Question: How is gate leakage split between source and drain in the linear regime?

I am modelling an n-channel transistor with a silicon oxynitride gate dielectric, length L = 100 nm and width W = 1 µm. The source (x = 0) is grounded, the drain (x = L) is at V_d = 0.1 V, and the gate is positive. I take the gate-to-channel tunnelling current density as J = J₀ exp(−pV(x)), where V(x) is the channel potential, with assumed values J₀ = 100 A/cm² and p = 5 V⁻¹. How much of the leakage does each contact supply? Can I give each half of the channel to the nearer contact?

Answer

No. That gives the right total and the wrong shares.

Premises and conventions

Take a steady state and model the linear regime by a channel of uniform sheet conductance σ, with resistance R = L/(Wσ) between contacts at fixed potentials. Work to first order in J₀, so that J is evaluated on the leakage-free potential V = V_d x/L. With

s = x/L,  a = pV_d > 0,  K = WLJ₀,

the local leakage is J = J₀ e^(−as).

Let I(s) be the conventional channel current, counted positive toward the source. Without leakage it is I_ch = V_d/R. With leakage, write I = I_ch + i(s) and define the contributions of source and drain by I_gs = i(0) and I_gd = −i(1). Each is positive when that contact supplies electrons that tunnel to the gate.

The wrong attempt

The following is wrong, and stars mark its faulty results.

(A) The total leakage is

I_g = K ∫₀¹ e^(−as) ds = K(1 − e^(−a))/a.

(B) Each strip of channel is fed by the nearer contact, so the source takes the integral from 0 to 1/2 and the drain takes the rest.

(C) Therefore

I_gs* = K(1 − e^(−a/2))/a,
I_gd* = K(e^(−a/2) − e^(−a))/a,

and the drain's share is f* = 1/(1 + e^(a/2)).

The two parts add up to I_g and become equal as a → 0, so neither of these checks exposes the mistake.

The symptom

Charge conservation gives di/ds = −WLJ, hence

i(s) = I_gs − WL ∫₀ˢ J(t) dt.   (1)

Ohm's law, dV/ds = RI, gives a voltage V_d + R ∫₀¹ i ds across the channel. The contacts hold that voltage at V_d, so

∫₀¹ i(s) ds = 0.   (2)

Putting I_gs* into (1) gives i*(s) = K(e^(−as) − e^(−a/2))/a, whose integral is

Δ = ∫₀¹ i* ds = (K/a) e^(−a/2) [sinh(a/2)/(a/2) − 1].   (3)

Since sinh y > y for y > 0, Δ is positive. The attempt puts the drain at V_d + RΔ while the supply holds it at V_d. It violates Kirchhoff's voltage law.

The faulty line

It is (B). A strip at s is connected to both contacts: to the source through Rs and to the drain through R(1 − s). These resistances form a current divider, which assigns the fraction 1 − s of the strip's leakage to the source and s to the drain. A strip at s = 1/4 thus draws three quarters of its leakage from the source, whereas (B) has it draw everything from there.

The mended derivation

Insert (1) into (2) and exchange the order of integration. The leakage at t is counted for every s between t and 1, so it acquires the weight 1 − t. Renaming t as s, and using I_gd = I_g − I_gs,

I_gs = WL ∫₀¹ (1 − s) J ds,
I_gd = WL ∫₀¹ s J ds.

These are the divider's weights. For J = J₀ e^(−as), integration by parts gives

I_gs = WLJ₀ (a − 1 + e^(−a))/a²,
I_gd = WLJ₀ [1 − (1 + a)e^(−a)]/a².

The drain's share is f = I_gd/I_g = 1/a − 1/(e^a − 1).

The added current i(s) changes sign at

s₀ = (1/a) ln[a/(1 − e^(−a))].

A cut at s₀ would give the right shares, but its position depends on the bias.

The size of the error

By (1), i* − i is the constant I_gs* − I_gs, and by (2) and (3) that constant is Δ. The attempt therefore moves the current Δ from the drain to the source. For small a,

f = 1/2 − a/12 + …,  f* = 1/2 − a/8 + …,

so it overstates the imbalance I_gs − I_gd by a factor that tends to 3/2 as a → 0.

The plot below shows the correct share f and the attempt's f* against a = pV_d, the only parameter on which they depend, with your value a = 0.50 marked. Both start from 1/2, but f* lies below f for every a > 0. At large a the correct share falls only as 1/a, whereas the attempt's falls as e^(−a/2) and misses most of the drain's contribution.

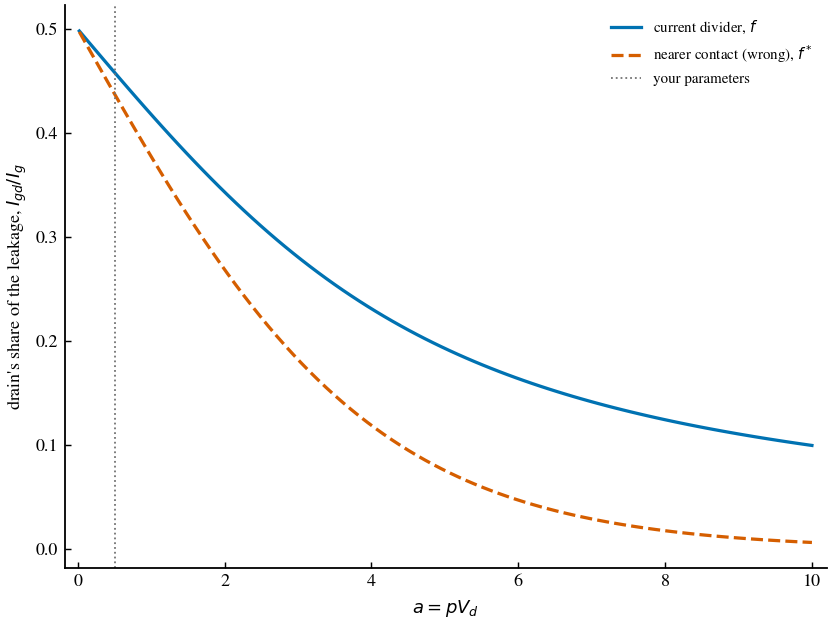

For your model parameters, a = 0.50, K = 100 nA and I_g = 78.69 nA. The sign change lies at x = 47.9 nm, and Δ = 1.63 nA.

Source: correct 42.61 nA, attempt 44.24 nA, too high by 3.8 %.

Drain: correct 36.08 nA, attempt 34.45 nA, too low by 4.5 %.

Imbalance: correct 6.53 nA, attempt 9.79 nA, too high by 50 %.

With an assumed σ = 0.4 mA/V, the resistance is R = 250 Ω, and the attempt misses the drain voltage by RΔ = 0.41 µV.

The same R tests the first-order premise. The leakage-induced potential δV vanishes at both contacts and obeys d²δV/ds² = −RWLJ with 0 < J ≤ J₀. Hence 0 ≤ δV ≤ RKs(1 − s)/2 ≤ RK/8 = 3.1 µV. This changes J, and with it either contact's contribution, by a fraction of at most pRK/8 = 1.6 × 10⁻⁵, less than a thousandth of the relative error made in either contribution by cutting the channel in the middle.